## Coulson–Fischer point and correlation energy relative to UHF

Two electrons occupy two equivalent sites $a$ and $b$, each with one real orbital. The site orbitals are orthonormal, and the site energy is zero. The Hamiltonian is

$$H=-t\sum_\sigma\left(a_\sigma^\dagger b_\sigma+b_\sigma^\dagger a_\sigma\right)+U\,D,\qquad D=n_{a\uparrow}n_{a\downarrow}+n_{b\uparrow}n_{b\downarrow},$$

with $t>0$ and $U>0$. RHF places both electrons in the same spatial orbital, here the bonding one. UHF allows one spin-up orbital and one spin-down orbital to differ. $E_0$ is the lowest eigenvalue of $H$ in the two-electron space, and the correlation energy relative to UHF is

$$E_c=E_0-E_{\rm UHF}.$$

Where the lowest UHF determinant coincides with the RHF determinant, $E_{\rm UHF}=E_{\rm RHF}$.

### Problem 1. When does a closed shell become triplet unstable?

Let 1 and 2 be real orthonormal orbitals of opposite parity, with orbital 1 doubly occupied in RHF. Write $J_{ij}=(ii|jj)$ and $K_{12}=(12|12)$ in charge-density notation. Find the condition under which the mixing

$$\phi_\uparrow=\cos\theta\,\phi_1+\sin\theta\,\phi_2,\qquad \phi_\downarrow=\cos\theta\,\phi_1-\sin\theta\,\phi_2$$

lowers the energy at small $\theta$.

**Solution.** The two electrons have opposite spins, so their interaction is the Coulomb integral between $\phi_\uparrow^2$ and $\phi_\downarrow^2$. These densities are $X+Y$ and $X-Y$, where

$$X=\cos^2\theta\,\phi_1^2+\sin^2\theta\,\phi_2^2,\qquad Y=2\sin\theta\cos\theta\,\phi_1\phi_2 .$$

The interaction is therefore $(X|X)-(Y|Y)$, and the energy is

$$\begin{aligned}E(\theta)={}&2\cos^2\theta\,h_{11}+2\sin^2\theta\,h_{22}+\cos^4\theta\,J_{11}+\sin^4\theta\,J_{22}\\&+2\sin^2\theta\cos^2\theta\,(J_{12}-2K_{12}).\end{aligned}$$

To second order in $\theta$,

$$E(\theta)-E(0)=2\theta^2\left(h_{22}-h_{11}-J_{11}+J_{12}-2K_{12}\right).$$

The RHF orbital energies are

$$e_1=h_{11}+J_{11},\qquad e_2=h_{22}+2J_{12}-K_{12}.$$

Eliminating $h_{11}$ and $h_{22}$ gives

$$E(\theta)-E(0)=2\theta^2\left(e_2-e_1-J_{12}-K_{12}\right).$$

The energy falls at small $\theta$ if

$$\boxed{e_2-e_1<J_{12}+K_{12}}.$$

The first-order change of the spatial product $\phi_\uparrow(1)\phi_\downarrow(2)$ is $\theta[\phi_2(1)\phi_1(2)-\phi_1(1)\phi_2(2)]$. It is antisymmetric under exchange of the coordinates and hence belongs to a triplet. This is the triplet instability.

### Problem 2. Where is the Coulson–Fischer point of the dimer?

Apply the condition to $g=(a+b)/\sqrt2$ and $u=(a-b)/\sqrt2$.

**Solution.** The one-electron energies are $h_{gg}=-t$ and $h_{uu}=t$. Each orbital has density $1/2$ on each site, and the product $gu$ has the values $1/2$ and $-1/2$. The on-site interaction thus gives

$$J_{gg}=J_{uu}=J_{gu}=K_{gu}=2\cdot\frac U4=\frac U2 .$$

The orbital energies follow as

$$e_g=-t+\frac U2,\qquad e_u=t+2\cdot\frac U2-\frac U2=t+\frac U2 .$$

Their difference is $2t$, while $J_{gu}+K_{gu}=U$. RHF is triplet unstable for

$$\boxed{U>2t},$$

and the curvature vanishes at the Coulson–Fischer point $U=2t$. The RHF energy is $E_{\rm RHF}=2h_{gg}+J_{gg}=-2t+U/2$.

### Problem 3. What is the lowest UHF solution?

Minimise the energy over all determinants with one spin-up and one spin-down electron. Find the site moment and $\langle S^2\rangle$.

**Solution.** Take real orbitals first, with site amplitudes $(\cos\frac A2,\sin\frac A2)$ for spin up and $(\cos\frac B2,\sin\frac B2)$ for spin down. Then

$$E=-t(\sin A+\sin B)+\frac U2(1+\cos A\cos B).$$

A relative phase between the two amplitudes of an orbital leaves its site densities unchanged. It multiplies the hopping term by the cosine of that phase, so complex amplitudes cannot lower the minimum.

With $A=p+q$, $B=p-q$, $s=\sin p$ and $c=\cos q$, the energy becomes

$$E=\frac U2(1-s^2+c^2)-2t\,sc .$$

At the minimum $sc\ge0$, so both factors may be taken nonnegative. Since $\partial E/\partial s=-Us-2tc\le0$, the minimum over $s$ lies at $s=1$. What remains is

$$E(c)=-2tc+\frac U2c^2,\qquad 0\le c\le1 .$$

For $U\le2t$ the minimum is at $c=1$, which is RHF. For $U>2t$ it is at $c=2t/U$, with

$$\boxed{E_{\rm UHF}=-\frac{2t^2}{U}}.$$

At $s=1$ the site densities are $n_{a\uparrow}=n_{b\downarrow}=(1+m)/2$ and $n_{a\downarrow}=n_{b\uparrow}=(1-m)/2$. Here $|m|=\sqrt{1-c^2}$. The two sites carry opposite moments $n_\uparrow-n_\downarrow=\pm m$: this is the antiferromagnetic solution. The two signs of $m$ give the same energy.

For one electron of each spin, $S^2=1-P$, where $P$ exchanges the spatial orbitals assigned to spin up and spin down. Hence

$$\langle S^2\rangle=1-|\langle\phi_\uparrow|\phi_\downarrow\rangle|^2=1-c^2,$$

and beyond the Coulson–Fischer point

$$\boxed{\langle S^2\rangle=1-\frac{4t^2}{U^2}=m^2}.$$

### Problem 4. How does the correlation energy pass through the point?

Find $E_0$ and the behaviour of $E_c$ at $U=2t$.

**Solution.** The three triplet states have energy zero: each site holds one electron, and the hopping contributions to double occupation cancel. The odd combination of the two doubly occupied configurations has energy $U$. The two even singlets $g^2$ and $u^2$ form the block

$$\begin{pmatrix}-2t+U/2&U/2\\U/2&2t+U/2\end{pmatrix}.$$

Its lower eigenvalue is negative and is therefore the ground-state energy:

$$E_0=\frac U2-\sqrt{\frac{U^2}{4}+4t^2}.$$

Subtracting the lowest UHF energy gives

$$E_c=\begin{cases}2t-\sqrt{U^2/4+4t^2},&U\le2t,\\[4pt]\dfrac U2-\sqrt{U^2/4+4t^2}+\dfrac{2t^2}{U},&U\ge2t.\end{cases}$$

The second expression minus the first is

$$\Delta(U)=\frac U2+\frac{2t^2}{U}-2t=\frac{(U-2t)^2}{2U}.$$

Both $\Delta$ and $\Delta'$ vanish at $U=2t$, while $\Delta''(2t)=1/(2t)$. Thus $E_c$ and its slope are continuous, and its second derivative with respect to $U$ jumps by

$$\boxed{+\frac1{2t}}$$

as $U$ increases through $2t$. The eigenvalue $E_0$ is smooth there, so the jump comes from $E_{\rm UHF}$.

### Problem 5. Where is the correlation energy largest at fixed hopping?

Find the largest $|E_c|$ at fixed $t$ and the large-$U$ tail.

**Solution.** Let $x=U/t$ and $r=\sqrt{x^2+16}$. For $x\le2$, $E_c/t=2-r/2$ decreases with $x$. For $x\ge2$,

$$\frac{E_c}{t}=\frac{x-r}{2}+\frac2x .$$

Setting its derivative to zero gives

$$\frac{r-x}{2r}=\frac2{x^2}\quad\Longrightarrow\quad x^2(r-x)=4r .$$

Multiply by $r+x$ and use $r^2-x^2=16$:

$$4x^2=r^2+xr\quad\Longrightarrow\quad3x^2-16=xr .$$

Squaring yields $x^4-14x^2+32=0$, so $x^2=7\pm\sqrt{17}$. The equation before squaring requires $3x^2>16$, which rejects the lower root. Therefore

$$\boxed{\frac{U_*}{t}=\sqrt{7+\sqrt{17}}},\qquad\boxed{\frac{E_c(U_*)}{t}=-\frac{\sqrt{17}-3}{\sqrt{7+\sqrt{17}}}}.$$

The second expression follows by inserting $r=(3x^2-16)/x$, which reduces $E_c/t$ to $(10-x^2)/x$. Numerically, $U_*/t$ is 3.34 and $E_c(U_*)/t$ is −0.337.

The slope of the second branch at $x=2$ is $-1/\sqrt{20}$, and $E_c$ tends to zero at large $x$. With one stationary point beyond $x=2$, this point is the global minimum of $E_c$, hence the maximum of its magnitude.

The plot below shows $E_c/t$ against $U/t$ at fixed $t$, with the lowest UHF energy as reference on both sides of the Coulson–Fischer point. The curve passes through $U=2t$ without a kink and continues down to its minimum at $U/t$ of 3.34. Beyond it, $|E_c|$ falls off slowly.

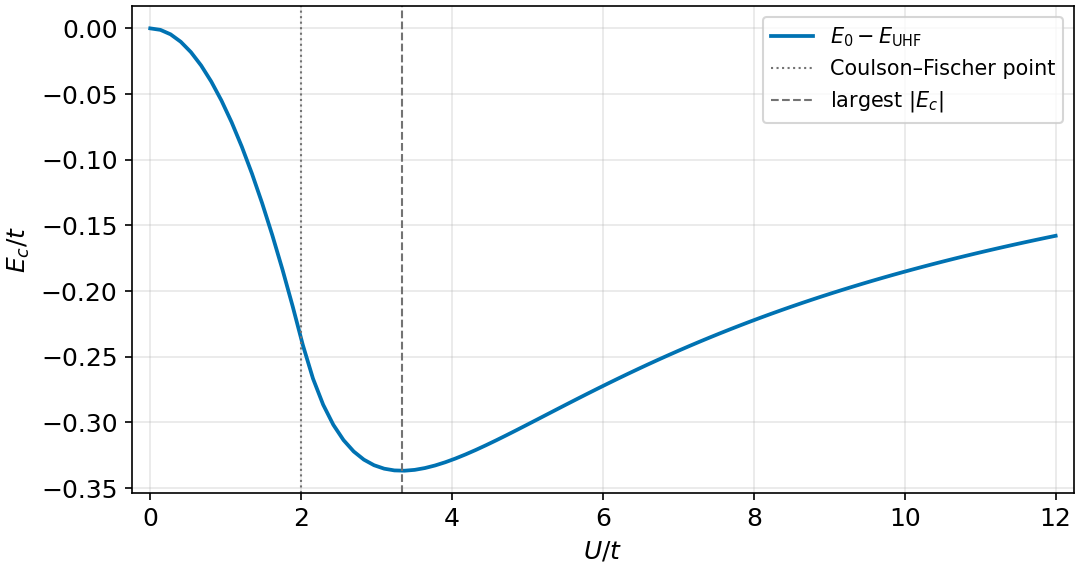

Expansion of the square root for $U\gg t$ gives

$$\boxed{E_c=-\frac{2t^2}{U}+\frac{16t^4}{U^3}+O\!\left(\frac{t^6}{U^5}\right)}.$$

### Problem 6. Why does UHF miss half of the leading energy?

Separate the UHF determinant into its spin components for $U>2t$.

**Solution.** The determinant contains a singlet and a triplet. Since $S^2$ equals 0 and 2 in these components, their weights are

$$w_T=\frac{\langle S^2\rangle}{2}=\frac12\left(1-\frac{4t^2}{U^2}\right),\qquad w_S=\frac12\left(1+\frac{4t^2}{U^2}\right).$$

$H$ commutes with $S^2$, so no cross term appears in the energy. The triplet energy is zero, and hence $E_{\rm UHF}=w_SE_S$. The normalised singlet component has energy

$$\boxed{E_S=-\frac{4t^2U}{U^2+4t^2}}.$$

For large $U$, both $E_S$ and $E_0$ begin with $-4t^2/U$, while $w_S$ tends to $1/2$. The triplet component thus accounts for the leading tail $-2t^2/U$ of $E_c$. Expanding the remainder gives

$$E_0-E_S=-\frac{64t^6}{U^5}+O\!\left(\frac{t^8}{U^7}\right).$$

### Problem 7. The antiferromagnetic solution of a symmetric Si(100) dimer

Model an untilted Si(100) dimer by two equivalent dangling orbitals containing two electrons. Assume a hopping $t$ of 0.4 eV, an on-site repulsion $U_0$ of 2.0 eV and an intersite repulsion $V$ of 0.6 eV. Coupling to other dimers and atomic relaxation are excluded. Determine whether RHF is stable, characterise the UHF solution, and find the largest $|E_c|$ when $t$ varies at fixed repulsions.

**Solution.** The interaction is $U_0D+Vn_an_b$. For two electrons, $n_an_b$ is 0 when a site is doubly occupied and 1 otherwise. Thus $n_an_b=1-D$, and

$$U_0D+Vn_an_b=V+(U_0-V)D .$$

The preceding results for the dimer's two-electron states, their total energies and the instability condition $U>2t$ apply with $U=U_0-V$ and total energies measured from $V$. The effective repulsion is 1.40 eV, and $U/t$ is 3.50. This exceeds 2, so RHF is triplet unstable.

The formulas give the following energies for the model:

| Quantity | Energy (eV) |
|---|---:|
| $E_{\rm RHF}$ | −0.100 |
| $E_{\rm UHF}$ | −0.229 |
| $E_S$, singlet component of UHF | −0.345 |
| $E_0$ | −0.363 |
| $E_c=E_0-E_{\rm UHF}$ | −0.134 |

The UHF site moments $n_\uparrow-n_\downarrow$ are plus and minus 0.821, and $\langle S^2\rangle$ is 0.673. The ground eigenstate is a singlet, so its site moments vanish. The alternating moments belong to the broken-symmetry determinant.

The triplet lies at zero energy. The singlet–triplet separation is therefore $-E_0$, or 0.363 eV. The difference between the triplet and UHF energies is 0.229 eV; using the singlet component instead gives 0.345 eV.

Now vary $t$ at fixed $U$, with $y=t/U$. On the UHF side, $y\le1/2$,

$$\frac{E_c}{U}=\frac12-\sqrt{\frac14+4y^2}+2y^2,$$

$$\frac{d(E_c/U)}{dy}=4y\left(1-\frac1{\sqrt{1/4+4y^2}}\right).$$

The derivative changes from negative to positive at $y=\sqrt3/4$. On the RHF side, $y\ge1/2$,

$$\frac{d(E_c/U)}{dy}=2-\frac{4y}{\sqrt{1/4+4y^2}}>0 .$$

The global minimum at fixed $U$ is consequently

$$\boxed{E_c=-\frac U8\quad\text{at}\quad t=\frac{\sqrt3}{4}U}.$$

For the assumed repulsions, the largest $|E_c|$ is 0.175 eV, reached at a hopping of 0.606 eV. The Coulson–Fischer point lies at a hopping of 0.700 eV. Between these two hoppings, increasing $t$ reduces $|E_c|$ while the antiferromagnetic solution still exists; at the second, its moments vanish and it merges with RHF.